**Square-root-field lifetime of a dielectric between copper lines: damage by fluence and by diffusion-assisted leakage**

**Problem**

Two long parallel Cu lines are separated by a model dielectric of the fluorinated-silica-glass kind. The spacing is s = 50 nm, and the field between the lines is taken as uniform, E = V/s. Under a constant voltage V₁ = 20 V at T₁ = 398 K the dielectric fails after t₁ = 3600 s.

Two failure laws are to be compared. Each is calibrated separately with this one reading.

- Law A, critical fluence: the leakage is a Poole-Frenkel current of density J_A, and failure occurs when the charge passed per unit area, J_A t, reaches a critical value Q_c.
- Law B, critical diffusion-assisted damage: the leakage is a Schottky current of density J_B, a mobile species diffuses with coefficient D, and failure occurs when J_B √(Dt) reaches a critical value K_c.

The parameters of the model are:

- optical relative permittivity ε_opt = 2.0 (assumed)
- trap depth at zero field φ_P = 1.5 eV (assumed)
- injection barrier at zero field φ_S = 1.3 eV (assumed)
- activation energy of diffusion H_D = 0.5 eV (assumed)

Find:

(a) the two lifetime laws and their exponential field slope at T₁;

(b) the lifetime at V₂ = 10 V and T₁ under each law;

(c) the lifetime at V₂ and T₂ = 378 K under each law;

(d) the permittivity that would be inferred from a straight line drawn through ln t against √E at V₁ and V₃ = 15 V, both at T₁, under each law.

**Conventions and premises**

The elementary charge is e > 0, k is the Boltzmann constant, and E is the magnitude of the field. Barriers are energies. The coefficients β_PF and β_S are energies divided by the square root of a field. The term "exponential field slope" means the coefficient of √E inside the exponent of the lifetime.

Current and diffusion coefficient are constant in time during a test. Q_c, K_c and all prefactors written below as constants depend on neither field nor temperature. The diffusion coefficient does not depend on the field. In the Poole-Frenkel current the lowered trap depth is divided by kT, which is the convention for the carrier density stated in step 2.

**Answer**

The lifetimes are

t_A = (C_A/E) exp[(φ_P − β_PF √E)/kT]

t_B = (C_B/T⁴) exp[(H_D + 2φ_S − 2β_S √E)/kT]

with

β_PF = 2β_S = √[e³/(π ε₀ ε_opt)].

(a) Both laws have the exponential field slope −β_PF/kT₁ = −49.5 (nm/V)^½.

(b) At V₂ and T₁: t_A = 6.89 × 10⁷ s and t_B = 3.44 × 10⁷ s.

(c) At V₂ and T₂: t_A = 2.16 × 10⁸ s and t_B = 1.57 × 10⁹ s.

(d) The straight line gives a permittivity of 1.75 under law A and 2 under law B.

**Solution**

**1. Lowering of the two barriers**

*Injection from a line.* An electron at distance x from a plane metal surface is attracted by its image charge, which lies at distance 2x from it. In a medium of relative permittivity ε_opt the force is e²/[4π ε₀ ε_opt (2x)²]. Integrating this force from x to infinity gives the image energy −e²/(16π ε₀ ε_opt x). The applied field adds −eEx. The potential energy, measured from the zero-field barrier top, is therefore

U(x) = −a/x − fx, with a = e²/(16π ε₀ ε_opt) and f = eE.

The condition dU/dx = a/x² − f = 0 gives x = √(a/f). Since d²U/dx² = −2a/x³ is negative, this point is a maximum. There U = −2√(af), so the barrier is lowered by

2√(af) = √[e³E/(4π ε₀ ε_opt)] = β_S √E.

*Release from a trap.* The trap is taken to be positively charged when empty. Its charge stays fixed while the electron moves away, so the attraction energy at distance r is −e²/(4π ε₀ ε_opt r). Along the direction in which the field pulls the electron, the potential energy has the same form as before, with a replaced by 4a. The lowering becomes

2√(4af) = 4√(af) = √[e³E/(π ε₀ ε_opt)] = β_PF √E.

Hence β_PF = 2β_S. The factor 2 arises because the image charge recedes as the electron moves away, whereas the trap charge does not.

*Numbers.* With the assumed permittivity,

β_PF = 1.70 eV (nm/V)^½ and β_S = 0.849 eV (nm/V)^½.

The fields are

E₁ = V₁/s = (20 V)/(50 nm) = 0.400 V/nm

E₂ = V₂/s = (10 V)/(50 nm) = 0.200 V/nm

E₃ = V₃/s = (15 V)/(50 nm) = 0.300 V/nm.

At the highest field, E₁, the trap depth is lowered by β_PF √E₁ = 1.07 eV and the injection barrier by β_S √E₁ = 0.537 eV. Both are smaller than the zero-field values φ_P and φ_S, so both barriers remain positive at every field of the problem.

The barrier tops lie farthest out at the lowest field, E₂. There the distance is 0.949 nm from the line for injection and 1.90 nm from the trap for release. Each distance is less than a tenth of the spacing s.

**2. Lifetime under law A**

Let the density of free electrons be n = N exp[−(φ_P − β_PF √E)/kT] with constant N, and let their mobility μ be constant. The drift current density is then

J_A = e μ n E = e μ N E exp[−(φ_P − β_PF √E)/kT].

The current is constant in time, so the fluence after time t is J_A t. Setting J_A t_A = Q_c gives

t_A = Q_c/J_A = [Q_c/(e μ N E)] exp[(φ_P − β_PF √E)/kT].

This is the stated law with C_A = Q_c/(e μ N). Here Q_c has the unit C/m² and J_A the unit A/m², so their quotient is a time. The factor 1/E comes from the drift velocity μE.

**3. Lifetime under law B**

Richardson's law for thermionic emission over the lowered barrier, with a constant prefactor A, reads

J_B = A T² exp[−(φ_S − β_S √E)/kT].

The mobile species has D = D₀ exp(−H_D/kT). The length √(Dt) grows as the square root of time, so the criterion J_B √(D t_B) = K_c must be squared to obtain the time:

t_B = K_c²/(J_B² D).

Inserting the current and the diffusion coefficient gives

t_B = [K_c²/(A² D₀ T⁴)] exp[(H_D + 2φ_S − 2β_S √E)/kT].

This is the stated law with C_B = K_c²/(A² D₀). Here K_c has the unit A/m, so K_c²/(J_B² D) has the unit m²/(m²/s) = s. Squaring the current doubles both the injection barrier and its lowering. The diffusion coefficient enters once, so H_D is not doubled.

**4. Field slope, part (a)**

Since 2β_S = β_PF, the coefficient of √E in the exponent is −β_PF/kT in both laws. At T₁ the thermal energy is kT₁ = 0.03430 eV, and

β_PF/kT₁ = [1.70 eV (nm/V)^½]/(0.03430 eV) = 49.5 (nm/V)^½.

The full derivatives of the logarithm at fixed temperature differ, because law A also contains 1/E = 1/(√E)²:

d ln t_A/d√E = −β_PF/kT − 2/√E

d ln t_B/d√E = −β_PF/kT.

At E₁ and T₁ the first is −52.6 (nm/V)^½ and the second is −49.5 (nm/V)^½. The equality therefore concerns the exponential part, and the local slope of law A is steeper by 2/√E.

**5. Lower voltage at the same temperature, part (b)**

Dividing each law at (E₂, T₁) by the same law at (E₁, T₁) removes its constant and its zero-field energies:

t_A(E₂, T₁) = t₁ (E₁/E₂) exp[β_PF(√E₁ − √E₂)/kT₁]

t_B(E₂, T₁) = t₁ exp[β_PF(√E₁ − √E₂)/kT₁].

The energy in the common exponent is

β_PF(√E₁ − √E₂) = 1.07 eV − 0.759 eV = 0.314 eV.

Division by kT₁ gives the pure number 9.17, and the common exponential factor is 9570. Hence

t_B = (3600 s) × 9570 = 3.44 × 10⁷ s

t_A = (3600 s) × (E₁/E₂) × 9570 = 6.89 × 10⁷ s.

The two predictions differ by the factor E₁/E₂ = V₁/V₂ = 2.

**6. Lower voltage and lower temperature, part (c)**

The field is now held at E₂ while the temperature changes from T₁ to T₂. The energies left in the exponents are

G_A = φ_P − β_PF √E₂ = 0.741 eV

G_B = H_D + 2φ_S − β_PF √E₂ = 2.34 eV.

The change in reciprocal thermal energy is

1/kT₂ − 1/kT₁ = 1.54 eV⁻¹.

Law A is multiplied by

exp[G_A(1/kT₂ − 1/kT₁)] = 3.14.

Law B has the additional factor from T⁻⁴ and is multiplied by

(T₁/T₂)⁴ exp[G_B(1/kT₂ − 1/kT₁)] = 45.5.

The lifetimes follow from those of part (b):

t_A(E₂, T₂) = (6.89 × 10⁷ s) × 3.14 = 2.16 × 10⁸ s

t_B(E₂, T₂) = (3.44 × 10⁷ s) × 45.5 = 1.57 × 10⁹ s.

At T₁ law A gave the longer lifetime at V₂. At T₂ law B gives the longer one. The ratio of the two predictions shows why:

t_A/t_B = (E₁/E₂)(T₂/T₁)⁴ exp[(φ_P − H_D − 2φ_S)(1/kT₂ − 1/kT₁)] = 0.138.

The terms in β_PF √E₂ have cancelled. The reversal therefore comes from the zero-field energies and the temperature prefactor, while the common exponential field slope leaves the ratio unchanged.

The plot below shows the lifetimes under both laws against temperature, with the voltage held at V₂ = 10 V. The curve of law B rises more steeply on cooling and crosses that of law A between T₁ and T₂.

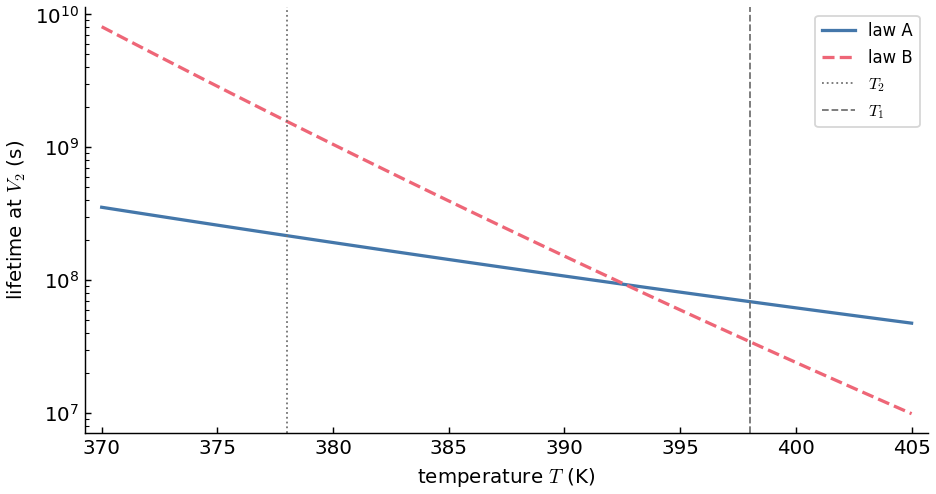

The corresponding activation energies are the derivatives of ln t with respect to 1/kT at fixed field. For law A the derivative is φ_P − β_PF √E. For law B the factor T⁻⁴ is proportional to (1/kT)⁴, so the derivative is H_D + 2φ_S − β_PF √E + 4kT. At E₂ and T₁ these are 0.741 eV and 2.48 eV.

**7. Permittivity from a straight line, part (d)**

At V₃ and T₁ the formulas of part (b), with E₂ replaced by E₃, give

t_A(E₃, T₁) = 3.18 × 10⁵ s and t_B(E₃, T₁) = 2.38 × 10⁵ s.

Suppose that the line through the two values of ln t is read as having the slope −b/kT₁. Then

b = kT₁ ln[t(E₃, T₁)/t₁]/(√E₁ − √E₃),

and the inferred permittivity is ε_inf = e³/(π ε₀ b²).

For law B, the logarithm is β_PF(√E₁ − √E₃)/kT₁. Thus b = β_PF, and the line returns ε_inf = 2, the assumed value.

For law A, the logarithm also contains ln(E₁/E₃), so that

b = β_PF + kT₁ ln(E₁/E₃)/(√E₁ − √E₃) = 1.81 eV (nm/V)^½.

The inferred permittivity is

ε_inf = ε_opt (β_PF/b)² = 1.75.

It is smaller than ε_opt because the factor 1/E has been counted as part of the barrier lowering. The correction is to plot ln[tE/(t₁E₁)] against √E for law A. The factor 1/E then drops out, the graph is a straight line of slope −β_PF/kT₁, and it returns ε_opt.

**Summary of the numerical results**

| Condition | Law A, lifetime in s | Law B, lifetime in s |
|---|---|---|
| V₁, T₁ (given) | 3600 | 3600 |
| V₃, T₁ | 3.18 × 10⁵ | 2.38 × 10⁵ |
| V₂, T₁ | 6.89 × 10⁷ | 3.44 × 10⁷ |
| V₂, T₂ | 2.16 × 10⁸ | 1.57 × 10⁹ |

These lifetimes belong to the model with the assumed permittivity and energies.